\section*{Internal-strain correction to $C_{44}$ in diamond and zincblende crystals}

\paragraph{Conventions.}
The Bravais lattice is face-centred cubic, with cubic lattice constant $a$ and primitive volume $\Omega=a^3/4$. Atom A (mass $M_A$) sits at the origin and atom B (mass $M_B$) at $(a/4)(1,1,1)$. In diamond the two are of one species. The four bonds from A to its neighbours are $\mathbf d_n=(a/4)\,\mathbf s_n$, with
\begin{equation}
\mathbf s_1=(1,1,1),\quad \mathbf s_2=(1,-1,-1),\quad \mathbf s_3=(-1,1,-1),\quad \mathbf s_4=(-1,-1,1).
\label{eq:bonds}
\end{equation}
Their length is $d=\sqrt3\,a/4$, and each obeys $s_{nx}s_{ny}s_{nz}=1$.

A homogeneous strain is a symmetric tensor $\eta$ with Voigt components
\begin{equation}
(\varepsilon_1,\dots,\varepsilon_6)=(\eta_{xx},\ \eta_{yy},\ \eta_{zz},\ 2\eta_{yz},\ 2\eta_{zx},\ 2\eta_{xy}).
\end{equation}
It carries each atom from $\mathbf r$ to the affine position $(1+\eta)\mathbf r$. Displacements $\mathbf u_A$, $\mathbf u_B$ of the sublattices are counted from the affine positions. With the shift $\mathbf u=\mathbf u_B-\mathbf u_A$ the bonds become
\begin{equation}
\mathbf d_n'=(1+\eta)\,\mathbf d_n+\mathbf u .
\label{eq:deformed}
\end{equation}
A superscript $0$ marks a clamped-ion coefficient: $\mathbf u=0$, electrons relaxed. Units are SI.

\paragraph{Premises.}
The crystal is an insulator in its Born--Oppenheimer ground state, with classical nuclei and no thermal motion. The unstrained crystal is free of forces and stress, and stable against sublattice shifts. The energy is kept to second order in $\varepsilon$ and $\mathbf u$. The macroscopic electric field is zero unless it is written.

\subsection*{Problem 1. Eliminating the shift}
Expand the energy per primitive cell in $\varepsilon$ and $\mathbf u$. Find the equilibrium shift at given strain and the relaxed elastic matrix $C$. Show that relaxation cannot stiffen the crystal.

\paragraph{Solution.}
A common translation of both sublattices costs no energy, so the displacements enter through $\mathbf u$. Linear terms vanish because the reference state is free of forces and stress. With $\varepsilon$ as a column of six entries,
\begin{equation}
E=E_0+\frac{\Omega}{2}\,\varepsilon^{T}C^0\varepsilon+\frac12\,\mathbf u^{T}\Phi\,\mathbf u-\mathbf u^{T}\Lambda\,\varepsilon .
\label{eq:energy}
\end{equation}
The coefficients are second derivatives at the reference state:
\begin{equation}
C^0_{IJ}=\frac1\Omega\frac{\partial^2E}{\partial\varepsilon_I\,\partial\varepsilon_J},\qquad
\Phi_{ij}=\frac{\partial^2E}{\partial u_i\,\partial u_j},\qquad
\Lambda_{iJ}=-\frac{\partial^2E}{\partial u_i\,\partial\varepsilon_J}.
\end{equation}
The force on a B atom and the stress are
\begin{equation}
\mathbf F=-\frac{\partial E}{\partial\mathbf u}=\Lambda\varepsilon-\Phi\mathbf u,\qquad
\sigma=\frac1\Omega\frac{\partial E}{\partial\varepsilon}=C^0\varepsilon-\frac1\Omega\,\Lambda^{T}\mathbf u .
\label{eq:force}
\end{equation}
The force on an A atom is $-\mathbf F$. The internal-strain tensor $\Lambda$ thus describes two responses: the force per strain at $\mathbf u=0$, and $-\Omega$ times the stress per shift at $\varepsilon=0$.

Stability makes $\Phi$ positive definite, hence invertible. Set $\mathbf F=0$ and insert the shift into the stress, $\sigma=C\varepsilon$:
\begin{equation}
\mathbf u=\Phi^{-1}\Lambda\,\varepsilon,\qquad
C=C^0-\frac1\Omega\,\Lambda^{T}\Phi^{-1}\Lambda .
\label{eq:relaxed}
\end{equation}
For any strain, $\varepsilon^{T}(C^0-C)\,\varepsilon=(\Lambda\varepsilon)^{T}\Phi^{-1}(\Lambda\varepsilon)/\Omega\ge0$. Equality holds if and only if the strain exerts no force, $\Lambda\varepsilon=0$.

\subsection*{Problem 2. Symmetry}
Reduce \eqref{eq:energy} to its independent coefficients. Which elastic constants are corrected? Does the inversion centre of diamond remove the coupling?

\paragraph{Solution.}
The twofold rotations about the cubic axes through A permute the vectors \eqref{eq:bonds} and map each sublattice onto itself. So does the threefold rotation $x\to y\to z\to x$. Under such a rotation $R$ the energy is unchanged, while $\mathbf u\to R\mathbf u$ and $\eta\to R\eta R^{T}$. The twofold rotations multiply the variables by these signs:
\begin{equation}
\begin{array}{c|ccc}
 & C_{2x} & C_{2y} & C_{2z}\\ \hline
\varepsilon_1,\ \varepsilon_2,\ \varepsilon_3 & + & + & +\\
u_x,\ \varepsilon_4 & + & - & -\\
u_y,\ \varepsilon_5 & - & + & -\\
u_z,\ \varepsilon_6 & - & - & +
\end{array}
\end{equation}
A product of variables from different rows is odd under at least one rotation, so its coefficient vanishes. The threefold rotation equates the remaining coefficients in sets of three. Hence $\Phi_{ij}=K\delta_{ij}$ and $\Lambda_{x4}=\Lambda_{y5}=\Lambda_{z6}=\lambda$, and all other elements of $\Lambda$ are zero:
\begin{equation}
\begin{aligned}
E-E_0={}&\frac\Omega2\Big[C^0_{11}(\varepsilon_1^2+\varepsilon_2^2+\varepsilon_3^2)
+2C^0_{12}(\varepsilon_1\varepsilon_2+\varepsilon_2\varepsilon_3+\varepsilon_3\varepsilon_1)\\
&\quad+C^0_{44}(\varepsilon_4^2+\varepsilon_5^2+\varepsilon_6^2)\Big]
+\frac K2\,\mathbf u^2-\lambda\,(u_x\varepsilon_4+u_y\varepsilon_5+u_z\varepsilon_6).
\end{aligned}
\label{eq:cubic}
\end{equation}
The first three columns of $\Lambda$ are empty, so normal strains along the cubic axes shift nothing. Equation \eqref{eq:relaxed} becomes
\begin{equation}
\mathbf u=\frac\lambda K\,(\varepsilon_4,\varepsilon_5,\varepsilon_6),\qquad
C_{11}=C^0_{11},\qquad C_{12}=C^0_{12},\qquad
C_{44}=C^0_{44}-\frac{\lambda^2}{\Omega K}.
\label{eq:c44lambda}
\end{equation}

In diamond, inversion through a bond midpoint exchanges the sublattices and reverses the displacements: $\mathbf u_A\to-\mathbf u_B$ and $\mathbf u_B\to-\mathbf u_A$. The difference $\mathbf u$ is unchanged, and so is $\eta$. Inversion therefore puts no condition on $\lambda$.

\subsection*{Problem 3. The restoring force}
Express $K$ through a zone-centre optical frequency. Allow for a macroscopic field $\boldsymbol{\mathcal E}$, treated electrostatically, in a crystal without free charge.

\paragraph{Solution.}
The field transforms like $\mathbf u$ under the rotations of Problem 2. The electric enthalpy per cell, to second order, is therefore
\begin{equation}
H=E-Z\,\boldsymbol{\mathcal E}\cdot\mathbf u
-\Omega e^0_{14}(\mathcal E_x\varepsilon_4+\mathcal E_y\varepsilon_5+\mathcal E_z\varepsilon_6)
-\frac\Omega2\,\kappa_\infty\boldsymbol{\mathcal E}^2 .
\label{eq:enthalpy}
\end{equation}
Here $Z$ is the Born charge of B, $e^0_{14}$ the clamped-ion piezoelectric coefficient and $\kappa_\infty>0$ the clamped-ion permittivity, vacuum permittivity included. Force and stress follow from $H$ as in \eqref{eq:force}, and the electric displacement is $\mathbf D=-\Omega^{-1}\partial H/\partial\boldsymbol{\mathcal E}$.

Take an optical wave with wavevector $\mathbf q\to0$, at $\varepsilon=0$. The equations of motion are $M_B\ddot{\mathbf u}_B=\mathbf F$ and $M_A\ddot{\mathbf u}_A=-\mathbf F$. Divide each by its mass and subtract:
\begin{equation}
\mu\,\ddot{\mathbf u}=-K\mathbf u+Z\boldsymbol{\mathcal E},\qquad
\mu=\frac{M_AM_B}{M_A+M_B}.
\end{equation}
Electrostatics requires $\mathbf q\times\boldsymbol{\mathcal E}=0$ and $\mathbf q\cdot\mathbf D=0$, with $\mathbf D=\kappa_\infty\boldsymbol{\mathcal E}+Z\mathbf u/\Omega$. For the unit vector $\hat{\mathbf q}$ this gives
\begin{equation}
\boldsymbol{\mathcal E}=-\frac{Z}{\Omega\kappa_\infty}\,\hat{\mathbf q}\,(\hat{\mathbf q}\cdot\mathbf u).
\end{equation}
A transverse wave carries no field, and a longitudinal wave gains a restoring force. The angular frequencies obey
\begin{equation}
\mu\,\omega_{\rm TO}^2=K,\qquad
\mu\,\omega_{\rm LO}^2=K+\frac{Z^2}{\Omega\kappa_\infty}.
\label{eq:modes}
\end{equation}
The zero-field force constant $K$ is thus fixed by the transverse mode. In diamond, inversion reverses $\boldsymbol{\mathcal E}$ while keeping $\mathbf u$ and $\eta$. There $Z=e^0_{14}=0$, and the two frequencies coincide.

\subsection*{Problem 4. The Kleinman parameter and the correction}
For a shear $\varepsilon_4$, define the Kleinman parameter $\zeta$ through the equilibrium shift
\begin{equation}
\mathbf u=-\zeta\,\frac a4\,\varepsilon_4\,\hat{\mathbf x}.
\label{eq:zeta}
\end{equation}
(a) Find the changes of the bond lengths. (b) Express $C_{44}$ through $\zeta$ and $\omega_{\rm TO}$. (c) Find the elastic constant obtained from the energy if a trial value $\zeta'$ replaces $\zeta$.

\paragraph{Solution.}
(a) To first order, \eqref{eq:deformed} gives $d\,\delta d_n=\mathbf d_n\cdot\eta\,\mathbf d_n+\mathbf d_n\cdot\mathbf u$. The first term is $(a/4)^2s_{ny}s_{nz}\varepsilon_4=(a/4)^2s_{nx}\varepsilon_4$. The second is $-(a/4)^2s_{nx}\zeta\varepsilon_4$. Divide by $d^2=3(a/4)^2$:
\begin{equation}
\frac{\delta d_n}{d}=\frac{1-\zeta}{3}\,s_{nx}\,\varepsilon_4 .
\label{eq:length}
\end{equation}
At $\zeta=0$ the motion is affine, and a positive shear stretches bonds 1 and 2 and compresses bonds 3 and 4. At $\zeta=1$ all four lengths are preserved to first order.

(b) Comparison of \eqref{eq:zeta} with \eqref{eq:c44lambda} gives
\begin{equation}
\lambda=-K\,\frac{\zeta a}{4}.
\label{eq:lambda}
\end{equation}
Insert this into \eqref{eq:c44lambda}, with $K=\mu\omega_{\rm TO}^2$ and $\Omega=a^3/4$:
\begin{equation}
\boxed{\;C_{44}=C^0_{44}-\frac{4}{a^3}\,\mu\,\omega_{\rm TO}^2\left(\frac{\zeta a}{4}\right)^2
=C^0_{44}-S\zeta^2,\qquad S=\frac{\mu\,\omega_{\rm TO}^2}{4a}\;}
\label{eq:result}
\end{equation}
This holds for static strain, to harmonic order, about the stress-free state and at zero macroscopic field. Shear stability, $C_{44}>0$, requires $\zeta^2<C^0_{44}/S$.

The sign in \eqref{eq:zeta} belongs to the chosen position of B. Placing B at $-(a/4)(1,1,1)$ gives the inverted crystal, whose energy at $(\varepsilon,\mathbf u)$ is that of the original at $(\varepsilon,-\mathbf u)$. Then $\lambda$ and the shift change sign, and $C_{44}$ is unchanged.

(c) Put $u_x=-\zeta'a\varepsilon_4/4$ into \eqref{eq:cubic} and use \eqref{eq:lambda}:
\begin{equation}
\frac{2(E-E_0)}{\Omega\,\varepsilon_4^2}=C^0_{44}+S\,(\zeta'^2-2\zeta\zeta')=C_{44}+S\,(\zeta'-\zeta)^2 .
\end{equation}
The energy gives an upper bound on $C_{44}$, with an error quadratic in the error of the shift. The stress \eqref{eq:force} at the same trial shift gives $\sigma_4/\varepsilon_4=C_{44}-S\zeta\,(\zeta'-\zeta)$, with a linear error.

\subsection*{Problem 5. Electrical boundary condition in zincblende}
Shear a zincblende crystal by $\varepsilon_4$ while holding $D_x=0$ instead of $\mathcal E_x=0$. Find the elastic constant $C^D_{44}$. In what form does $\omega_{\rm LO}$ enter?

\paragraph{Solution.}
From \eqref{eq:enthalpy}, the force vanishes at $u_x=(\lambda\varepsilon_4+Z\mathcal E_x)/K$. Insert this into
\begin{equation}
\sigma_4=C^0_{44}\varepsilon_4-\frac{\lambda u_x}{\Omega}-e^0_{14}\mathcal E_x,\qquad
D_x=\kappa_\infty\mathcal E_x+\frac{Zu_x}{\Omega}+e^0_{14}\varepsilon_4 .
\end{equation}
The result is $\sigma_4=C_{44}\varepsilon_4-e_{14}\mathcal E_x$ and $D_x=e_{14}\varepsilon_4+\kappa_s\mathcal E_x$, with the relaxed coefficients
\begin{equation}
e_{14}=e^0_{14}+\frac{Z\lambda}{\Omega K}=e^0_{14}-\frac{Z\zeta}{a^2},\qquad
\kappa_s=\kappa_\infty+\frac{Z^2}{\Omega K}.
\end{equation}
At $D_x=0$ the field is $\mathcal E_x=-e_{14}\varepsilon_4/\kappa_s$, so
\begin{equation}
C^D_{44}=C_{44}+\frac{e_{14}^2}{\kappa_s}\ \ge\ C_{44}.
\end{equation}

Now eliminate the field first. At $D_x=0$ the field terms of \eqref{eq:enthalpy} sum to $\Omega\,(Zu_x/\Omega+e^0_{14}\varepsilon_4)^2/(2\kappa_\infty)$. This changes all three coefficients $C^0_{44}$, $\lambda$ and $K$. Relaxing $u_x$ as in Problem 1 and using \eqref{eq:modes} gives the same constant in the form
\begin{equation}
C^D_{44}=C^0_{44}+\frac{(e^0_{14})^2}{\kappa_\infty}
-\frac{\big(\lambda-Ze^0_{14}/\kappa_\infty\big)^2}{\Omega\,\mu\,\omega_{\rm LO}^2}.
\end{equation}
Thus $\omega_{\rm TO}$ goes with the coefficients at zero field, and $\omega_{\rm LO}$ with those at zero electric displacement. In diamond $e_{14}=0$, and the two elastic constants agree.

\subsection*{Problem 6. A valence force model}
Let $\Delta_{nm}$ be the change of the scalar product of bonds $n$ and $m$ leaving one atom. In the Keating model each bond costs $(2\alpha/a^2)\Delta_{nn}^2$, and each pair of bonds at an atom costs $(2\beta/a^2)\Delta_{nm}^2$. The force constants $\alpha$ and $\beta$ are positive, and the atoms carry no charge. Find all coefficients of \eqref{eq:cubic}, then $\zeta$ and $C_{44}$.

\paragraph{Solution.}
A cell holds four bonds, and six pairs at each of its two atoms. Under homogeneous deformation the bonds leaving B are $-\mathbf d_n'$ and give the same products as those leaving A. Hence
\begin{equation}
E-E_0=\frac{2\alpha}{a^2}\sum_n\Delta_{nn}^2+\frac{4\beta}{a^2}\sum_{n<m}\Delta_{nm}^2 .
\end{equation}
For the harmonic energy, $\Delta_{nm}$ is needed to first order:
\begin{equation}
\Delta_{nm}=2\,\mathbf d_n\cdot\eta\,\mathbf d_m+\mathbf u\cdot(\mathbf d_n+\mathbf d_m).
\end{equation}

\emph{Normal strains.} Set $\mathbf u=0$ and $t=\varepsilon_1+\varepsilon_2+\varepsilon_3$. Each bond has $\Delta_{nn}=a^2t/8$. The six pairs take the three values $a^2(2\varepsilon_i-t)/8$, $i=1,2,3$, twice each. Summing the squares,
\begin{equation}
E-E_0=\frac{a^2}{8}\Big[(\alpha-\beta)\,t^2+4\beta\,(\varepsilon_1^2+\varepsilon_2^2+\varepsilon_3^2)\Big].
\end{equation}
Comparison with \eqref{eq:cubic}, where $\Omega/2=a^3/8$, gives
\begin{equation}
C_{11}=\frac{\alpha+3\beta}{a},\qquad C_{12}=\frac{\alpha-\beta}{a}.
\label{eq:c11c12}
\end{equation}

\emph{Shear.} Take $\varepsilon_4$ and $u_x=wa/4$. Then $\Delta_{nn}=a^2s_{nx}(\varepsilon_4+w)/8$ and $\Delta_{12}=-\Delta_{34}=a^2(w-\varepsilon_4)/8$. The other four pairs vanish, so
\begin{equation}
E-E_0=\frac{a^2}{8}\Big[\alpha\,(\varepsilon_4+w)^2+\beta\,(\varepsilon_4-w)^2\Big].
\end{equation}
The bond term is least at $w=-\varepsilon_4$, the pair term at $w=+\varepsilon_4$. Expand the squares and read off
\begin{equation}
C^0_{44}=\frac{\alpha+\beta}{a},\qquad K=4(\alpha+\beta),\qquad \lambda=-a\,(\alpha-\beta).
\end{equation}
In this model $S=K/(4a)=C^0_{44}$. Equations \eqref{eq:lambda} and \eqref{eq:result} give
\begin{equation}
\zeta=\frac{\alpha-\beta}{\alpha+\beta},\qquad
C_{44}=C^0_{44}\,(1-\zeta^2)=\frac{4\alpha\beta}{a\,(\alpha+\beta)}.
\label{eq:keating}
\end{equation}
For $\beta\to0$, $\zeta\to1$ and $C_{44}\to0$ although $C^0_{44}\to\alpha/a$: the shift restores every bond length and removes the whole shear energy.

Finally, eliminate $\alpha$ and $\beta$ with \eqref{eq:c11c12}. The lattice constant drops out:
\begin{equation}
\zeta=\frac{2C_{12}}{C_{11}+C_{12}},\qquad
C^0_{44}=\frac{C_{11}+C_{12}}{2},\qquad
C_{44}=\frac{(C_{11}-C_{12})(C_{11}+3C_{12})}{2\,(C_{11}+C_{12})}.
\label{eq:fit}
\end{equation}

\subsection*{Problem 7. Which constant does sound measure?}
In the same model, displace the atomic planes $z=la/4$ by $v_l$ along $\mathbf p=(1,1,0)/\sqrt2$. Find the frequencies for a wavevector $q$ along $z$, and take the long-wave limit.

\paragraph{Solution.}
The mirror $x\leftrightarrow y$ and the rotation $C_{2z}$ preserve the crystal and the wavevector. Under them the polarisations $(1,1,0)$, $(1,-1,0)$ and $(0,0,1)$ take the signs $(+,-)$, $(-,-)$ and $(+,+)$, so they do not mix.

Even planes hold A atoms and odd planes B atoms. At an A atom in plane $2l$, bonds 1 and 4 change by $g_l\mathbf p$, with $g_l=v_{2l+1}-v_{2l}$. Bonds 2 and 3 change by $h_l\mathbf p$, with $h_l=v_{2l-1}-v_{2l}$. The projections are $\mathbf d_1\cdot\mathbf p=-\mathbf d_4\cdot\mathbf p=b$, where $b=\sqrt2\,a/4$, and $\mathbf d_2\cdot\mathbf p=\mathbf d_3\cdot\mathbf p=0$. The nonzero first-order changes are
\begin{equation}
\Delta_{11}=-\Delta_{44}=2b\,g_l,\qquad
\Delta_{12}=\Delta_{13}=-\Delta_{24}=-\Delta_{34}=b\,h_l .
\end{equation}
The bonds cost $2\alpha g_l^2$ and the pairs at A cost $\beta h_l^2$. The pairs at a B atom in plane $2l-1$ cost another $\beta h_l^2$. Counting one atom per plane,
\begin{equation}
E-E_0=\sum_l\big(2\alpha\,g_l^2+2\beta\,h_l^2\big).
\end{equation}
This is a chain of period $a/2$ with alternating springs $4\alpha$ and $4\beta$. Plane waves lead to
\begin{equation}
\begin{vmatrix}
4(\alpha+\beta)-M_A\omega^2 & -4\,(\alpha+\beta e^{-iqa/2})\\
-4\,(\alpha+\beta e^{iqa/2}) & 4(\alpha+\beta)-M_B\omega^2
\end{vmatrix}=0,
\end{equation}
that is,
\begin{equation}
M_AM_B\,\omega^4-4(\alpha+\beta)(M_A+M_B)\,\omega^2+64\,\alpha\beta\sin^2\frac{qa}{4}=0 .
\end{equation}
At $q=0$ the upper root is $\mu\omega^2=4(\alpha+\beta)=K$, in agreement with \eqref{eq:modes}. On the lower branch $\omega^2$ is of order $q^2$, so the $\omega^4$ term drops out at leading order. With the density $\rho=4(M_A+M_B)/a^3$,
\begin{equation}
\lim_{q\to0}\frac{\rho\,\omega^2}{q^2}=\frac{4\alpha\beta}{a\,(\alpha+\beta)}=C_{44}.
\end{equation}
The transverse sound velocity is set by the relaxed constant \eqref{eq:keating}. The two springs act in series, whereas affine motion would force equal extensions on both.

\subsection*{Problem 8. Silicon}
Silicon has the diamond structure. Compiled values are $C_{11}=165.64$ GPa, $C_{12}=63.94$ GPa and $C_{44}=79.51$ GPa (Oses 2018), and the TO wavenumber $\tilde\nu=517\ \mathrm{cm}^{-1}$ at 300 K (Ioffe Institute), with $\omega_{\rm TO}=2\pi c\tilde\nu$. Treat them as the static harmonic coefficients of the preceding problems. Take the atomic mass $M=28.085$ amu, so that $\mu=M/2$, and an assumed lattice constant $a=0.54$ nm. Results that use this $a$ or the Keating relations are those of a model of silicon.

(a) Fit the Keating model to $C_{11}$ and $C_{12}$. Predict $\zeta$, $C^0_{44}$, $C_{44}$ and $\tilde\nu$.
(b) Keep this $\zeta$, and find $C^0_{44}$ from \eqref{eq:result} with the compiled $\tilde\nu$ and $C_{44}$.
(c) Keep instead $C^0_{44}$ from (a), and find $|\zeta|$ from the same two data.
(d) With $\zeta$ from (a), find the shift and the bond strains at $\varepsilon_4=0.01$.

\paragraph{Solution.}
(a) By Problem 2, $C_{11}$ and $C_{12}$ carry no internal-strain correction, so they enter \eqref{eq:c11c12} as they stand:
\begin{equation}
\alpha=\frac a4\,(C_{11}+3C_{12})=48.3\ \mathrm{N/m},\qquad
\beta=\frac a4\,(C_{11}-C_{12})=13.7\ \mathrm{N/m}.
\end{equation}
Equation \eqref{eq:fit} gives, independently of $a$,
\begin{equation}
\zeta=0.557,\qquad C^0_{44}=114.8\ \mathrm{GPa},\qquad C_{44}=79.2\ \mathrm{GPa}.
\end{equation}
The correction is $35.6$ GPa, or $31.0$\% of the clamped value. The relaxed constant lies $0.42$\% below the compiled $C_{44}$, while the clamped one lies $44$\% above it.

How much does an error in the shift change the shear constant? The figure shows the two estimates of Problem 4(c), from the energy and from the stress, against the trial value $\zeta'$ for this Keating fit, in which $S=C^0_{44}=114.8$ GPa. Both start from the clamped value at $\zeta'=0$ and meet again at $\zeta'=\zeta=0.557$, where the energy estimate has its minimum, the relaxed $C_{44}=79.2$ GPa, while the stress estimate falls linearly through that value.

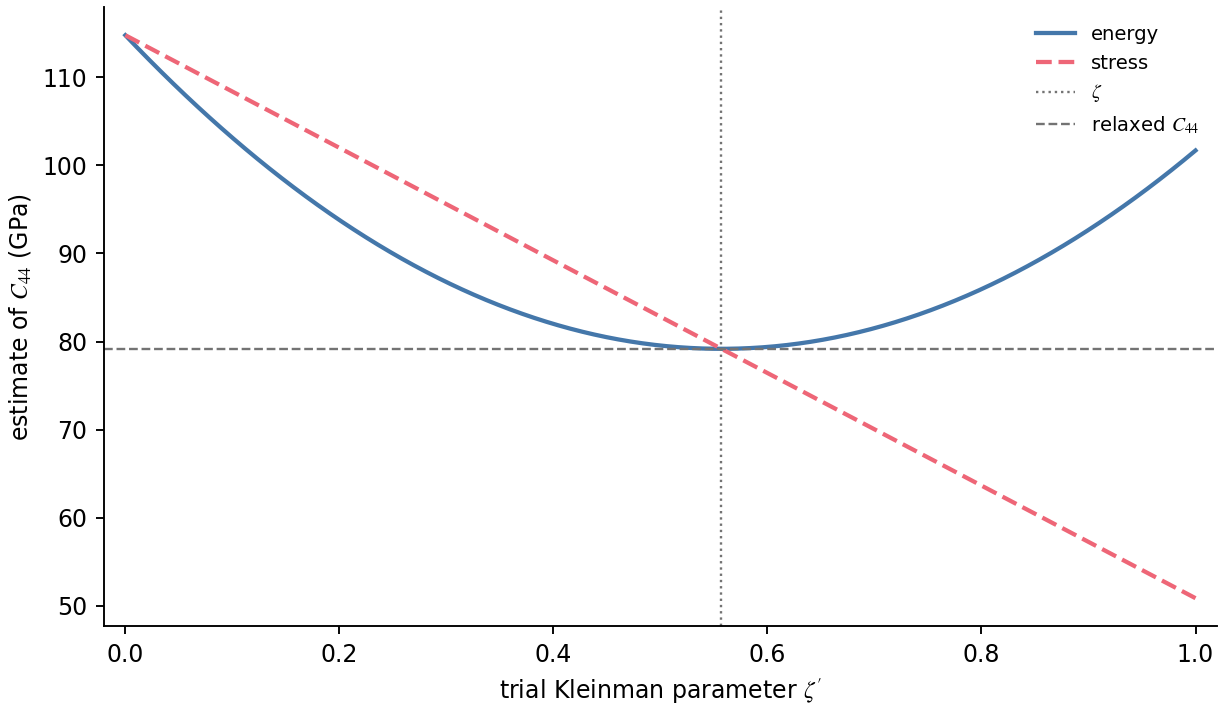

The force constant $K=4(\alpha+\beta)=248$ N/m corresponds to $\tilde\nu=547\ \mathrm{cm}^{-1}$. This exceeds the compiled wavenumber by $5.9$\%.

(b) The compiled wavenumber gives
\begin{equation}
K=\frac M2\,(2\pi c\tilde\nu)^2=221\ \mathrm{N/m},\qquad
S=\frac{K}{4a}=102.4\ \mathrm{GPa}.
\end{equation}
With $\zeta=0.557$, the coupling \eqref{eq:lambda} is $\lambda=-10.4$ eV/\AA, and
\begin{equation}
S\zeta^2=31.8\ \mathrm{GPa},\qquad
C^0_{44}=C_{44}+S\zeta^2=111.3\ \mathrm{GPa}.
\end{equation}
Relaxation removes $28.5$\% of the clamped value.

(c) The correction is now the difference between the model's clamped constant and the compiled one, $35.3$ GPa. Solving \eqref{eq:result} for $\zeta$,
\begin{equation}
|\zeta|=\sqrt{\frac{C^0_{44}-C_{44}}{S}}=0.587.
\end{equation}
The correction is even in $\zeta$, so this route leaves the sign open.

(d) Equation \eqref{eq:zeta} gives $u_x=-0.752$ pm. By \eqref{eq:length}, bonds 1 and 2 lengthen by $0.148$\% and bonds 3 and 4 shorten by the same amount. Affine motion would change them by $0.333$\%.

In each of the evaluations (a), (b) and (c), the sublattice shift lowers the shear constant of the silicon model by between a quarter and a third of its clamped value, and leaves $C_{11}$ and $C_{12}$ unchanged.